\section*{Overscreening in the Bazant--Storey--Kornyshev model: molten NaCl at a graphite wall}

\subsection*{Problem}

A model of molten NaCl fills the half-space $x>0$ at $T=1100$ K. Its assumed parameters are a bulk density $n=16\ \mathrm{nm^{-3}}$ of each ion species (charges $\pm e$), a background relative permittivity $\varepsilon_r=2$ and a correlation length $l_c=0.3$ nm. The graphite wall is modelled as a flat ideal conductor at $x=0$, with the ionic charge extending up to this plane. The wall carries the surface charge density $\sigma$ and is held at $\phi_0=10$ mV relative to the bulk melt.

In SI units, with $\varepsilon=\varepsilon_r\varepsilon_0$ and primes for $d/dx$, the model relates the potential $\phi$, the displacement $D$ and the charge density $\rho$ by
\begin{equation}\label{eq:model}
D=-\varepsilon\,(\phi'-l_c^2\phi'''),\qquad
D'=\rho=-\frac{2ne\sinh u}{1+2\gamma\sinh^2(u/2)},
\end{equation}
where $u=e\phi/k_BT$ and $\gamma$ is the bulk filling fraction of the ionic lattice gas. The boundary conditions are $\phi(0)=\phi_0$, $\phi'''(0)=0$ and $\phi(\infty)=0$, and Gauss's law gives $D(0)=\sigma$.

To first order in $u$, find (a) the decay constants of the potential, (b) the capacitance per area $C=\sigma/\phi_0$, and (c) the largest value of the accumulated countercharge ratio
\begin{equation}\label{eq:gamma}
\Gamma(x)=-\frac1\sigma\int_0^x\rho\,dx'=1-\frac{D(x)}{\sigma}.
\end{equation}
Overscreening means that $\Gamma>1$ at some $x$.

\subsection*{Result}

Define $\lambda_D=(\varepsilon k_BT/2ne^2)^{1/2}$ and $\delta=l_c/\lambda_D$.

(a) The potential is a sum of two terms $\exp(-q_\pm x)$, with $\mathrm{Re}\,q_\pm>0$ and
\begin{equation}\label{eq:roots}
q_\pm^2=\frac{1\pm\sqrt{1-4\delta^2}}{2l_c^2}.
\end{equation}
For $\delta>1/2$ it oscillates, with $q_\pm=a\pm ib$ and
\begin{equation}\label{eq:ab}
a=\frac{\sqrt{2\delta+1}}{2l_c},\qquad b=\frac{\sqrt{2\delta-1}}{2l_c}.
\end{equation}

(b) For every $\delta>0$,
\begin{equation}\label{eq:cap}
C=\frac{\varepsilon}{\lambda_D}\,\frac{\sqrt{1+2\delta}}{1+\delta}.
\end{equation}

(c) Overscreening occurs if and only if $\delta>1/2$. The maximum of $\Gamma$ then lies at the first zero $x_1$ of the potential:
\begin{equation}\label{eq:max}
\begin{gathered}
\Gamma_{\max}=1+\frac{\delta^{3/2}}{\sqrt{1+2\delta}}\exp(-ax_1),\\
bx_1=\frac{\pi}{2}+\arctan B,\qquad B=\frac ab\,\frac{1-\delta}{1+\delta}.
\end{gathered}
\end{equation}

The model melt has $\delta=16.6$, $C=0.325\ \mathrm{F/m^2}$ and $\Gamma_{\max}=5.91$.

\subsection*{Solution}

\paragraph{(a) Decay constants.}
To first order in $u$ the filling fraction drops out and $\rho=-2neu=-\varepsilon\phi/\lambda_D^2$. Equation~\eqref{eq:model} becomes
\begin{equation}\label{eq:lin}
\left(1-l_c^2\frac{d^2}{dx^2}\right)\phi''=\frac{\phi}{\lambda_D^2}.
\end{equation}
Inserting $\exp(-qx)$ gives $l_c^2q^4-q^2+\lambda_D^{-2}=0$, which is solved by \eqref{eq:roots}. The condition at infinity selects the two roots with positive real part. They are both positive or are complex conjugates, so their product $p$ and sum $s$ are positive. From $q_+^2q_-^2=\delta^2/l_c^4$ and $q_+^2+q_-^2=1/l_c^2$,
\begin{equation}\label{eq:sp}
p=\frac{\delta}{l_c^2},\qquad s=\frac{\sqrt{1+2\delta}}{l_c}.
\end{equation}
For $\delta>1/2$ the roots are complex, and $a=s/2$, $b^2=p-a^2$ give \eqref{eq:ab}.

\paragraph{(b) Capacitance.}
For $\delta\ne1/2$ the combination with $\phi(0)=\phi_0$ and $\phi'''(0)=0$ is
\begin{equation}\label{eq:phi}
\phi=\phi_0\,\frac{q_+^3\exp(-q_-x)-q_-^3\exp(-q_+x)}{q_+^3-q_-^3}.
\end{equation}
Because $\phi'''(0)=0$, the wall charge is $\sigma=-\varepsilon\phi'(0)$. Hence
\begin{equation}
C=\varepsilon\,\frac{q_+q_-(q_+^2-q_-^2)}{q_+^3-q_-^3}=\frac{\varepsilon ps}{s^2-p}.
\end{equation}
Substituting \eqref{eq:sp}, with $s^2-p=(1+\delta)/l_c^2$, yields \eqref{eq:cap}. At $\delta=1/2$ the roots merge at $q=\sqrt2/\lambda_D$, and the solution $\phi=\phi_0(1+qx/3)\exp(-qx)$ gives $C=2\varepsilon q/3$, again equal to \eqref{eq:cap}.

\paragraph{(c) Overscreening.}
By \eqref{eq:gamma}, $\Gamma'=\varepsilon\phi/(\lambda_D^2C\phi_0)$, with $\Gamma(0)=0$ and $\Gamma(\infty)=1$. For $\delta<1/2$ one has $q_+>q_->0$, so \eqref{eq:phi} makes $\phi/\phi_0$ positive at every $x$; the solution at $\delta=1/2$ has the same property. In both cases $\Gamma$ rises monotonically towards 1, and there is no overscreening.

For $\delta>1/2$ write the potential in real form,
\begin{equation}
\phi=\phi_0\exp(-ax)\,(\cos bx+B\sin bx).
\end{equation}
The condition $\phi'''(0)=0$ reads $Bb(3a^2-b^2)=a(a^2-3b^2)$. Since $3a^2-b^2=(1+\delta)/l_c^2$ and $a^2-3b^2=(1-\delta)/l_c^2$, this gives $B$ in \eqref{eq:max}. The first zero of $\phi$ satisfies $\cot bx_1=-B$, which gives $x_1$.

The displacement is a combination of derivatives of $\phi$ and therefore has the same form. Its initial values $D(0)=\sigma$ and $D'(0)=-\varepsilon\phi_0/\lambda_D^2$ fix
\begin{equation}
\begin{gathered}
D=\sigma\exp(-ax)\,(\cos bx+G\sin bx),\\
G=\frac1b\left(a-\frac{\varepsilon}{C\lambda_D^2}\right)=\frac{1-2\delta^2}{\sqrt{4\delta^2-1}}.
\end{gathered}
\end{equation}
At $x_1$ the bracket in $D$ equals $(G-B)/\sqrt{1+B^2}$, where
\begin{equation}
G-B=-\frac{2\delta^3}{(1+\delta)\sqrt{4\delta^2-1}},\qquad
1+B^2=\frac{4\delta^3}{(2\delta-1)(1+\delta)^2}.
\end{equation}
The bracket is thus $-\delta^{3/2}/\sqrt{1+2\delta}$, and \eqref{eq:gamma} gives the value in \eqref{eq:max}, which exceeds 1. Further extrema of $\Gamma$ follow at intervals $\pi/b$, and each step multiplies $D$ by $-\exp(-\pi a/b)$. The extremum at $x_1$ is therefore the global maximum.

\paragraph{Numbers.}
The data give $k_BT/e=94.8$ mV, so the expansion parameter at the wall is $u=0.105$. With $\varepsilon=1.77 \times 10^{-11}\ \mathrm{F/m}$ and $2ne=5.13 \times 10^{9}\ \mathrm{C/m^3}$,
\begin{equation}
\lambda_D=\sqrt{\frac{\varepsilon\,(k_BT/e)}{2ne}}=0.0181\ \mathrm{nm},\qquad
\delta=16.6>\frac12 .
\end{equation}
Equation~\eqref{eq:ab} gives $a=9.74\ \mathrm{nm^{-1}}$ and $b=9.45\ \mathrm{nm^{-1}}$. The potential oscillates with period $2\pi/b=0.665$ nm under an envelope of decay length $1/a=0.103$ nm.

The Debye capacitance is $\varepsilon/\lambda_D=0.979\ \mathrm{F/m^2}$, and \eqref{eq:cap} multiplies it by $0.332$:
\begin{equation}
C=0.325\ \mathrm{F/m^2},\qquad
\sigma=C\phi_0=0.00325\ \mathrm{C/m^2}.
\end{equation}
Finally, \eqref{eq:max} gives $B=-0.913$ and
\begin{equation}
x_1=0.0879\ \mathrm{nm},\qquad \Gamma_{\max}=5.91.
\end{equation}
In the model melt the chloride-rich layer $0<x<x_1$ holds the charge $-\Gamma_{\max}\sigma=-0.0192\ \mathrm{C/m^2}$. The melt beyond $x_1$ holds $(\Gamma_{\max}-1)\sigma=0.0160\ \mathrm{C/m^2}$, so that wall and melt together are neutral.

The countercharge ratio $\Gamma(x)$ is plotted against the distance from the wall for the model melt, for the shorter correlation lengths $l_c=0.1$ nm and $0.03$ nm, and for the Debye limit $l_c=0$, all at $\lambda_D=0.0181$ nm. In the model melt it peaks at $\Gamma_{\max}=5.91$ at $x_1$ and then approaches 1 in a strongly damped oscillation. The overshoot shrinks as $l_c$ decreases, and in the Debye limit $\Gamma$ rises monotonically to 1.

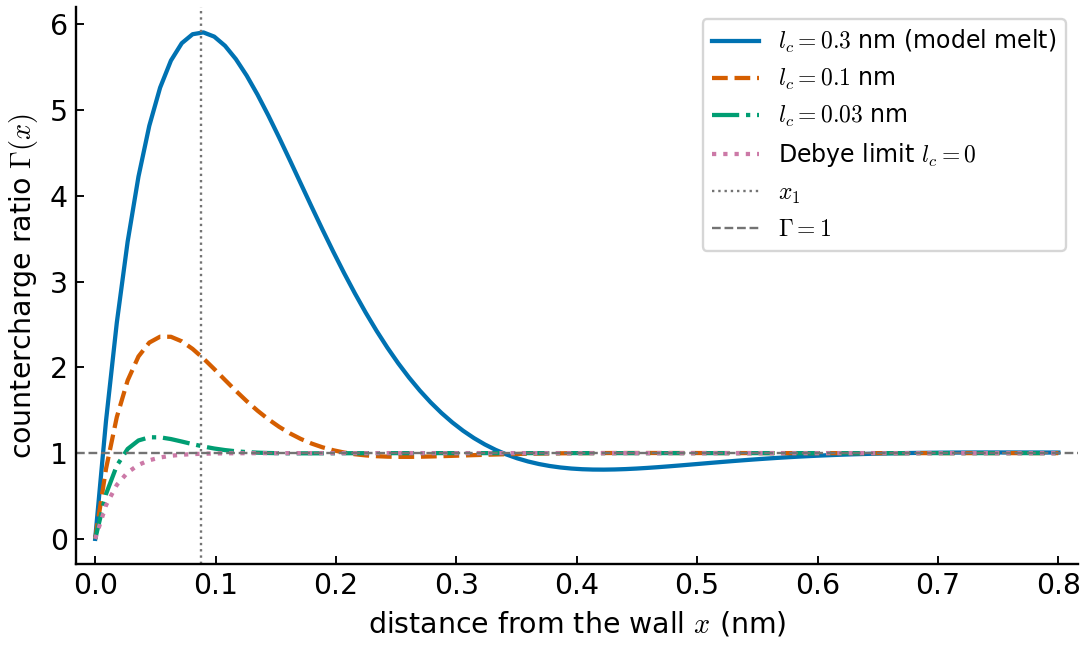

